# Modulus and line width of a copper meander from its axial stiffness

## The structure and the data

A free-standing copper meander joins two rigid silicon islands. Its centre line is the $x$ axis, and $y$ is the sideways coordinate in the plane of the chip. An even number $n$ of *connectors* of length $c$ run parallel to $x$, alternately at $y=+b/2$ and $y=-b/2$. Between them lie $n-1$ *spans* of length $b$, parallel to $y$. A half span at each end returns to the centre line, making $n$ spans in total. Lengths are measured along the middle of the wire.

One island is fixed. The other is pulled along $x$ by a force $F$ and is kept from rotating, but is free to shift sideways. Its displacement $u$ along $x$ defines the axial stiffness $k=F/u$.

We model the segments as initially unstressed Euler–Bernoulli beams with rigid corners, which bend in the plane of the chip without stretching or shearing. Deflections are small, and the metal is linearly elastic and isotropic with Young's modulus $E$. The cross-section is a rectangle of thickness $t$ and width $w$, with second moment of area $I=tw^3/12$. A line drawn with width $W$ has the real width $w=W+\delta$. The bias $\delta$ is assumed common to all lines and leaves $b$ and $c$ unchanged.

The following data are made for this exercise. Three meanders share $n$ = 6, $b$ = 100 µm, $c$ = 50 µm and $t$ = 5.0 µm.

| Meander | Drawn span width (µm) | Drawn connector width (µm) | $k$ (N/m) |
|---|---|---|---|
| A | 2.0 | 2.0 | 0.218 |
| B | 4.0 | 4.0 | 2.16 |
| C | 2.0 | 4.0 | 0.481 |

Each stiffness has a relative standard error $s$ = 2 %, and the common thickness has $s_t$ = 2 %. These four errors are independent. The drawn dimensions are taken as error-free.

**Find $E$ and $\delta$, with their standard errors, from A and B. Keep C as a check.**

## Step 1: from geometry to stiffness

> **Predict.** Must the guide exert a moment to stop the island from rotating? At equal width, which adds more compliance per unit length, a span or a connector?

The moving island feels no sideways force. If the guide exerts a moment $M_0$, counted anticlockwise, the bending moment and the stored energy are

$$M=M_0+Fy,\qquad U=\int\frac{M^2}{2EI}\,d\ell ,$$

where $\ell$ is the length along the wire. Write $I_b$ for $I$ in the spans and $I_c$ for $I$ in the connectors. By Castigliano's theorem for a linearly elastic structure, the island turns through $\theta=\partial U/\partial M_0$.

The term of $\theta$ proportional to $F$ contains $\int y\,d\ell/I$. Each full span contributes zero to this integral, the two half spans cancel, and the connectors cancel in pairs because $n$ is even. What remains is

$$\theta=\frac{nM_0}{E}\left(\frac{b}{I_b}+\frac{c}{I_c}\right),$$

so $\theta=0$ requires $M_0=0$.

The same theorem gives $u=\partial U/\partial F=F\int y^2\,d\ell/(EI)$. A span contributes $\int_{-b/2}^{b/2}y^2\,dy=b^3/12$ to $\int y^2\,d\ell$, as do the two half spans together. A connector contributes $cb^2/4$. Hence

$$\frac1k=\frac{nb^2}{12E}\left(\frac{b}{I_b}+\frac{3c}{I_c}\right).\tag{1}$$

At equal width a connector adds three times as much compliance per unit length as a span, because all of it lies at the largest lever arm, $b/2$.

## Step 2: separating modulus from width

> **Predict.** Could meanders of one uniform width but different $n$, $b$ and $c$ separate $E$ from $\delta$? What sign of $\delta$ do the data imply?

For uniform width, equation (1) becomes

$$k=\frac{Etw^3}{\Lambda},\qquad \Lambda=nb^2(b+3c).\tag{2}$$

Every such meander would measure the same product $Etw^3$, so a second width is needed. Let $W_A$ and $W_B$ be the drawn widths of A and B, and $w_A$ and $w_B$ the real ones. The bias cancels in the difference $d=w_B-w_A=W_B-W_A$, and

$$\frac{k_B}{k_A}=\left(1+\frac{d}{W_A+\delta}\right)^3 .$$

This ratio falls as $\delta$ rises. It would be 8 for $\delta=0$, whereas the data give 9.91. The bias is therefore negative: the lines are narrower than drawn.

Solving for the width and substituting in equation (2) gives

$$w_A=\frac{d}{(k_B/k_A)^{1/3}-1},\qquad \delta=w_A-W_A,\qquad E=\frac{\Lambda k_A}{tw_A^3}=\frac{\Lambda\left(k_B^{1/3}-k_A^{1/3}\right)^3}{td^3}.\tag{3}$$

The results are $w_A$ = 1.74 µm, $w_B$ = 3.74 µm, $\delta$ = -0.258 µm and $E$ = 123.6 GPa.

## Step 3: carrying the errors through

> **Predict.** Suppose the force calibration makes both stiffnesses too large by the same factor. Which inferred parameter changes?

Let $\epsilon_i=\Delta k_i/k_i$ for $i=A,B$, and let $\tau=\Delta t/t$. To first order in the errors, the logarithm of equation (2) gives

$$\epsilon_i=\frac{\Delta E}{E}+\tau+\frac{3\,\Delta\delta}{w_i}.$$

Subtracting the two equations isolates $\Delta\delta$. Multiplying each by its $w_i$ before subtracting isolates $\Delta E$:

$$\Delta\delta=\frac{w_Aw_B}{3d}(\epsilon_A-\epsilon_B),\qquad \frac{\Delta E}{E}=\frac{w_B\epsilon_B-w_A\epsilon_A}{d}-\tau .\tag{4}$$

A common calibration error, $\epsilon_A=\epsilon_B$, leaves $\delta$ unchanged and passes in full into $E$. The thickness error also leaves $\delta$ unchanged.

For independent errors the variances add, so the standard errors are

$$\sigma_\delta=\frac{\sqrt2\,w_Aw_B}{3d}\,s,\qquad \frac{\sigma_E}{E}=\sqrt{\frac{w_A^2+w_B^2}{d^2}\,s^2+s_t^2}.$$

Both grow without bound as the two widths approach each other. With the present data $\sigma_E/E$ is 4.6 %, and the answer is

**$E$ = (123.6 ± 5.7) GPa and $\delta$ = (-0.258 ± 0.031) µm.**

The two estimates share their data. Averaging the product of the two expressions in (4) gives the covariance $-w_Aw_B(w_A+w_B)s^2/(3d^2)$ of $\Delta\delta$ and $\Delta E/E$. Their correlation coefficient is

$$\rho=-\frac{(w_A+w_B)\,s}{\sqrt2\,d\,(\sigma_E/E)},$$

which equals −0.85. An overestimated width thus tends to accompany an underestimated modulus.

## Step 4: what the third meander tests

> **Predict.** If C agrees with the model, does that confirm that narrow and wide lines have the same bias?

Put the span width $w_A$ and the connector width $w_B$ into equation (1), and use equation (2) to eliminate $Etw_A^3$ and $Etw_B^3$:

$$\frac1{k_C}=\frac{1}{b+3c}\left(\frac{b}{k_A}+\frac{3c}{k_B}\right).\tag{5}$$

This predicts 0.473 N/m. The relative error of the prediction is $p\epsilon_A+(1-p)\epsilon_B$, where $p=bk_C/[(b+3c)k_A]$ = 0.869 is the spans' share of the compliance. Including the error of the reading for C, the relative difference between reading and prediction has the standard error $s\sqrt{1+p^2+(1-p)^2}$ = 2.7 %. The actual difference is 1.6 %, within one standard error.

Equation (5) holds for any $w_A$ and $w_B$. Meander C therefore tests the weights $b$ and $3c$, but cannot test the common bias. If the bias of the wide lines exceeded that of the narrow ones by $\eta$, the real width difference would be $d+\eta$, and equation (3) would return the true modulus multiplied by $(1+\eta/d)^3$. A mismatch of 30 nm would shift the modulus by the fraction $\sigma_E/E$ and leave the check unaffected.

## Step 5: comparison with the elastic constants of copper

> **Predict.** Had we ignored the bias, would the modulus have come out too high or too low?

Take the wire to be a polycrystal of randomly oriented grains much smaller than its cross-section. Its modulus is $E=9\kappa\mu/(3\kappa+\mu)$, with bulk modulus $\kappa=(C_{11}+2C_{12})/3$. The shear modulus $\mu$ lies between the Reuss and Voigt bounds for cubic grains,

$$\mu_R=\frac{5}{4/(C_{11}-C_{12})+3/C_{44}},\qquad \mu_V=\frac{C_{11}-C_{12}+3C_{44}}{5}.$$

The compiled room-temperature values for copper (Blaschke) are $C_{11}$ = 168.3 GPa, $C_{12}$ = 121.2 GPa and $C_{44}$ = 75.7 GPa. Since $E$ rises with $\mu$, they confine it between 110 and 145 GPa. The modulus inferred from the exercise data lies inside this interval, more than one standard error from either end.

Setting $\delta=0$ in equation (2) would instead give 81.8 GPa from A and 101 GPa from B, both below the lower bound. Each is too low by the factor $(w/W)^3$, because the missing width has been attributed to a softer metal.

The modulus $E$ that equation (1) assigns to each meander is plotted against a trial bias $\delta$, with the stiffnesses and the thickness held at their given values. The curve for the narrow meander A is steeper than that for B, so the two disagree at $\delta=0$ and cross at $\delta$ = -0.258 µm, where $E$ = 123.6 GPa. The curve for C, which was not used to find this point, passes 1.6 % above it.

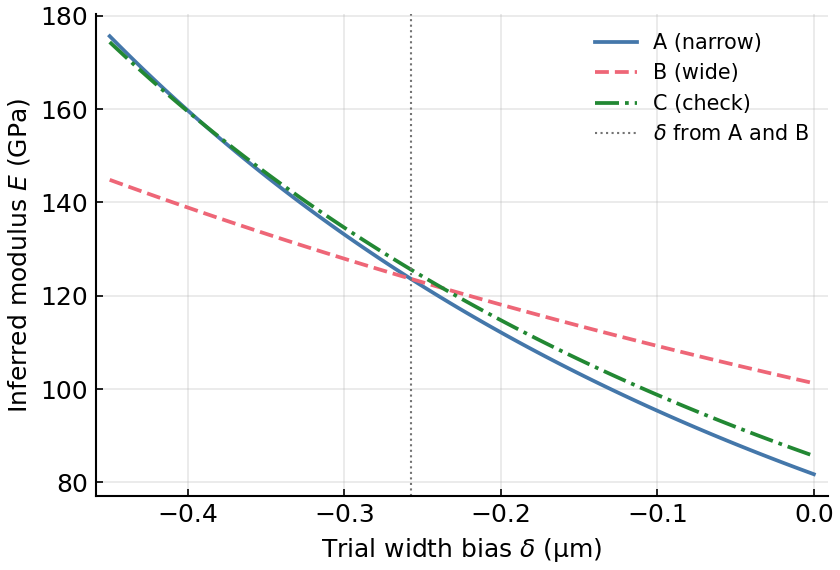

